Dear colleague,

In the Casida or random-phase (RPA) form of linear response, the excitation energies follow from an eigenproblem of dimension $2n$, where $n$ counts the transitions from occupied to empty orbitals. In seven problems I reduce it for you to a symmetric problem of dimension $n$ and apply the result to a model of the 2s → 2p line of beryllium.

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, and real orbitals. My premise is that the vector $c(t)$ of the $n$ small amplitudes with which empty orbitals mix into occupied ones obeys

$$i\dot c=Ac+Bc^*. \tag{1}$$

Here $A$ and $B$ are real, symmetric, constant $n\times n$ matrices. The function $c=Xe^{-i\omega t}+Y^*e^{i\omega^*t}$ solves (1) if

$$M\begin{pmatrix}X\\Y\end{pmatrix}=\omega\begin{pmatrix}X\\Y\end{pmatrix},\qquad M=\begin{pmatrix}A&B\\-B&-A\end{pmatrix}. \tag{2}$$

I write $S=A+B$ and $D=A-B$, and I assume throughout that **$D$ is positive definite**.

## Problem 1. The pairs

*Show that the eigenvalues of $M$ come in pairs $\pm\omega$, and find the partner of a given eigenvector.*

**Solution.** Written out, (2) reads

$$AX+BY=\omega X,\qquad BX+AY=-\omega Y. \tag{3}$$

Exchanging $X$ with $Y$ and replacing $\omega$ by $-\omega$ turns each equation into the other. So if $(X,Y)$ belongs to $\omega$, then $(Y,X)$ belongs to $-\omega$. The exchange also reverses the sign of $X\cdot X-Y\cdot Y$, the quantity that will serve as the norm. One member of each pair therefore gives you the other without further calculation.

## Problem 2. Half the size

*Find a real symmetric $n\times n$ matrix whose eigenvalues are the $\omega^2$, and show that no root is lost or added.*

**Solution.** Put $P=X+Y$ and $Q=X-Y$. The sum and the difference of the two equations (3) are

$$SP=\omega Q,\qquad DQ=\omega P. \tag{4}$$

Multiplying the first by $D$ and using the second gives $DSP=\omega^2P$. This has dimension $n$, but $DS$ is not symmetric unless $D$ and $S$ commute.

Since $D$ is positive definite, it has a symmetric, positive definite square root $D^{1/2}$, with the same eigenvectors and the positive roots of its eigenvalues. Take $P$ proportional to $D^{1/2}T$ and multiply from the left by $D^{-1/2}$:

$$\Omega T=\omega^2T,\qquad \Omega=(A-B)^{1/2}(A+B)(A-B)^{1/2}. \tag{5}$$

The matrix $\Omega$ is real and symmetric, because its three factors are and the outer two are equal.

To count the roots, note that (4) makes $M$ similar to the block matrix with rows $(0,D)$ and $(S,0)$. For $\omega\ne0$ the Schur formula for a block determinant gives

$$\det(\omega-M)=\det\begin{pmatrix}\omega&-D\\-S&\omega\end{pmatrix}=\det(\omega^2-DS)=\det(\omega^2-\Omega). \tag{6}$$

The last step uses $\Omega=D^{-1/2}(DS)D^{1/2}$. Both ends of (6) are polynomials in $\omega$, so the identity extends to $\omega=0$. The $2n$ eigenvalues of $M$, with their multiplicities, are thus $\pm\sqrt{\lambda_k}$, where $\lambda_1,\dots,\lambda_n$ are the eigenvalues of $\Omega$.

## Problem 3. Recovering the amplitudes

*Let $T$ be a real eigenvector of $\Omega$ with $T\cdot T=1$ and a positive eigenvalue $\omega^2$. For the root $\omega>0$, construct $X$ and $Y$ with $X\cdot X-Y\cdot Y=1$.*

**Solution.** Write $P=\eta D^{1/2}T$ with a real constant $\eta$. The second equation of (4) gives $Q=\eta\omega D^{-1/2}T$. The first is then satisfied too, since $SP=\eta D^{-1/2}\Omega T=\omega Q$. The norm is

$$X\cdot X-Y\cdot Y=P\cdot Q=\eta^2\omega\,T\cdot T=\eta^2\omega.$$

Choosing $\eta=\omega^{-1/2}$ makes it 1:

$$X+Y=\omega^{-1/2}(A-B)^{1/2}T,\qquad X-Y=\omega^{1/2}(A-B)^{-1/2}T. \tag{7}$$

Half the sum of these vectors is $X$, and half their difference is $Y$. By Problem 1, the partner at $-\omega$ has norm $-1$.

For orthonormal eigenvectors $T_k$ and $T_l$ with positive eigenvalues, (7) gives $P_k\cdot Q_l=(\omega_l/\omega_k)^{1/2}\,T_k\cdot T_l=\delta_{kl}$. Hence

$$X_k\cdot X_l-Y_k\cdot Y_l=\tfrac12\,(P_k\cdot Q_l+Q_k\cdot P_l)=\delta_{kl}.$$

## Problem 4. When the frequencies are real

*Show that all $\omega$ are real and nonzero if and only if $A+B$ is positive definite. What happens otherwise?*

**Solution.** The $\lambda_k$ are real because $\Omega$ is real and symmetric. By (6), all $\omega$ are real and nonzero precisely when all $\lambda_k$ are positive, that is, when $\Omega$ is positive definite. For any real vector $T$,

$$T\cdot\Omega T=(D^{1/2}T)\cdot S\,(D^{1/2}T).$$

Since $D^{1/2}$ is invertible, $D^{1/2}T$ runs through all nonzero vectors as $T$ does. So $\Omega$ is positive definite if and only if $S$ is, which proves the claim.

If $S$ is singular, then $\det\Omega=\det D\,\det S=0$, and there is a zero frequency. If $S$ has a negative eigenvalue, the quadratic form takes negative values, so $\Omega$ has an eigenvalue $-g^2$ with $g>0$, and $\omega=\pm ig$.

To see the motion in that case, split $c=u+iv$ into real and imaginary parts. Equation (1) becomes $\dot u=Dv$ and $\dot v=-Su$, so that $\ddot u=-DSu$. With the eigenvector $T$ of $-g^2$, this has the solution $u=e^{gt}D^{1/2}T$. A small disturbance grows, and the reference state is unstable.

## Problem 5. The strengths you measure

*Express the polarizability and the oscillator strengths through the half-size problem. Let $d$ be the vector of the matrix elements of $z$ for the $n$ transitions.*

**Solution.** A field $E\cos\omega t$ along $z$ adds $dE\cos\omega t$ to the right side of (1). With real $X$ and $Y$ at the driving frequency, (4) becomes

$$SP+dE=\omega Q,\qquad DQ=\omega P.$$

Eliminating $Q$ leaves $(S-\omega^2D^{-1})P=-dE$, where $S-\omega^2D^{-1}=D^{-1/2}(\Omega-\omega^2)D^{-1/2}$. The induced dipole of the electrons is $-d\cdot(c+c^*)=-2\,d\cdot P\cos\omega t$. Expand in the orthonormal $T_k$, with $\omega^2$ different from every $\lambda_k$. The ratio of dipole to field is then

$$\alpha(\omega)=\sum_k\frac{f_k}{\lambda_k-\omega^2},\qquad f_k=2\,(d\cdot D^{1/2}T_k)^2. \tag{8}$$

The numerators $f_k$ are the oscillator strengths for polarization along $z$. For $\lambda_k>0$, (7) turns them into $f_k=2\omega_k\,[d\cdot(X_k+Y_k)]^2$. With the norm of Problem 3, $d\cdot(X_k+Y_k)$ is therefore the transition dipole. Completeness of the $T_k$ gives the sum rule

$$\sum_kf_k=2\,d\cdot(A-B)\,d. \tag{9}$$

## Problem 6. A single-pole model of beryllium

*Keep the 1s shell frozen. Let the two valence electrons occupy a 2s orbital, and keep a single empty level, 2p, at an orbital energy $\Delta$ above it. Let each valence electron respond to the change in the Coulomb potential of the other. Give both orbitals the model radial function $R(r)=(4\zeta^5/3)^{1/2}\,re^{-\zeta r}$. Find $A$, $B$ and $d$.*

**Solution.** Call the orbitals $s$ and $p_x,p_y,p_z$. The three products $sp_x$, $sp_y$, $sp_z$ have different parities under reflections in the coordinate planes, so the Coulomb interaction does not couple them. The problem splits into three identical copies, and I keep the one with $p=p_z$.

Up to a phase, the electron of spin $\sigma$ occupies $s+c_\sigma p$. To first order its density changes by $(c_\sigma+c_\sigma^*)\,sp$. Projecting the Schrödinger equation of the spin-up electron on $p$ gives

$$i\dot c_\uparrow=\Delta c_\uparrow+J(c_\downarrow+c_\downarrow^*),\qquad J=\iint\frac{s(\mathbf r)p(\mathbf r)\,s(\mathbf r')p(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

and the same holds with the spins exchanged. Comparison with (1) yields

$$A=\begin{pmatrix}\Delta&J\\J&\Delta\end{pmatrix},\qquad B=\begin{pmatrix}0&J\\J&0\end{pmatrix}. \tag{10}$$

The product $sp$ has angular momentum 1, so it selects the dipole term $r_</r_>^2$ of the multipole expansion, with angular factor $1/3$. Here $r_<$ and $r_>$ are the smaller and the larger radius. With $x=2\zeta r$, the radial weight $r^2R^2\,dr$ is $x^4e^{-x}dx/24$. The two orderings of the radii contribute equally, so

$$J=\frac{4\zeta}{3\cdot24^2}\int_0^\infty x^5e^{-x}\int_x^\infty y^2e^{-y}\,dy\,dx=\frac{\zeta}{432}\int_0^\infty x^5(x^2+2x+2)\,e^{-2x}dx=\frac{185\,\zeta}{2304}.$$

The mean radius is $5/(2\zeta)$, and the angular factor of the dipole element is $1/\sqrt3$. Thus $d=d_0\,(1,1)$ with $d_0=5/(2\sqrt3\,\zeta)$.

## Problem 7. The 2s → 2p line

*Solve the model for an assumed gap $\Delta$ = 3.5 eV and an assumed exponent $\zeta$ = 1 per bohr. Compare with the result of dropping $B$.*

**Solution.** All numbers below rest on these two assumed parameters and are the model's. They give $J$ = 2.18 eV and $d_0$ = 1.44 bohr.

From (10), $D$ is $\Delta$ times the unit matrix and is positive definite. Equation (5) becomes

$$\Omega=\Delta\begin{pmatrix}\Delta&2J\\2J&\Delta\end{pmatrix},\qquad T_\pm=\frac1{\sqrt2}\begin{pmatrix}1\\\pm1\end{pmatrix},\qquad \omega_\pm^2=\Delta(\Delta\pm2J).$$

In the singlet mode $T_+$ the two spins move in phase. In the triplet mode $T_-$ they move in opposition.

*Stability.* The eigenvalues of $A+B$ are $\Delta\pm2J$. By Problem 4, all frequencies are real and nonzero if and only if $\Delta$ exceeds $2J$ = 4.37 eV. The assumed gap is smaller, so the triplet pair is $\pm ig$, with $g=\sqrt{\Delta(2J-\Delta)}$ = 1.74 eV. The model's reference state is unstable against displacing the two spin densities in opposite directions. Since $d\cdot T_-=0$, the electric field does not drive this mode in linear response.

*The singlet.* Its frequency is real, $\omega_+$ = 5.25 eV, and (7) gives

$$X=\frac{\Delta+\omega_+}{2\sqrt{\Delta\omega_+}}\,T_+,\qquad Y=\frac{\Delta-\omega_+}{2\sqrt{\Delta\omega_+}}\,T_+.$$

The two coefficients are 1.021 and −0.204, and their squares differ by 1. By (8), the strength is $f_+=4\Delta d_0^2$. It exhausts the sum rule (9) and does not contain $J$: the interaction raises the frequency by the factor $\omega_+/\Delta$ and lowers the squared transition dipole by the same factor.

*Dropping $B$.* In this Tamm–Dancoff form $D=S=A$, which is positive definite because the assumed $\Delta$ exceeds $J$. The triplet then lies at the real frequency $\Delta-J$ = 1.32 eV, so the instability is lost. The singlet moves to $\Delta+J$ = 5.68 eV, above $\omega_+$ because $\omega_+^2=(\Delta+J)^2-J^2$. Its strength rises to $4(\Delta+J)d_0^2$ = 1.74.

How strong may the interaction be before dropping $B$ misleads you? The plot shows the frequencies with and without $B$ as $J$ varies at fixed $\Delta$ = 3.5 eV: they agree to first order in $J$, and the two singlet curves stay close. With $B$ kept, however, the triplet frequency falls to zero at $J=\Delta/2$ = 1.75 eV and gives way to the growth rate $g$, so at the model's $J$ = 2.18 eV the Tamm–Dancoff form shows a real frequency where the state is already unstable.

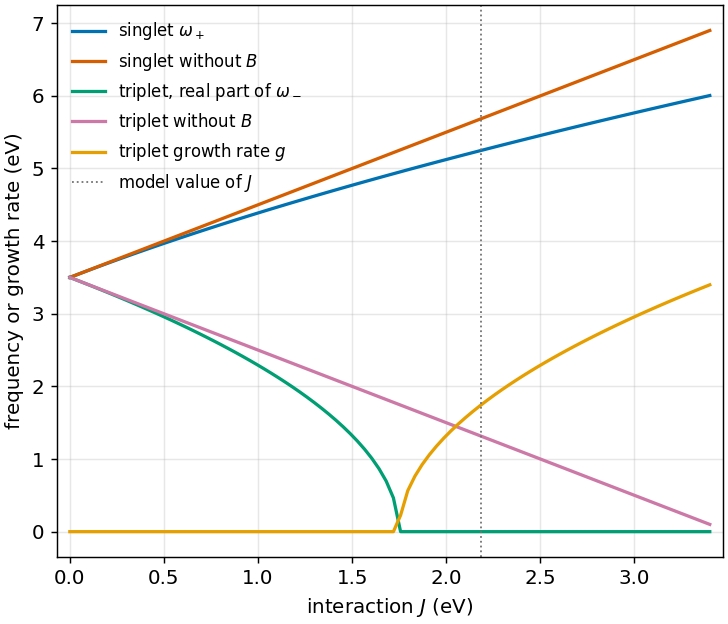

With $B$ kept, the model gives you one absorption line, threefold degenerate through the three 2p orbitals. It lies at $\sqrt{\Delta(\Delta+2J)}$ = **5.25 eV**, a wavelength of 236 nm, and has an oscillator strength of **1.07**.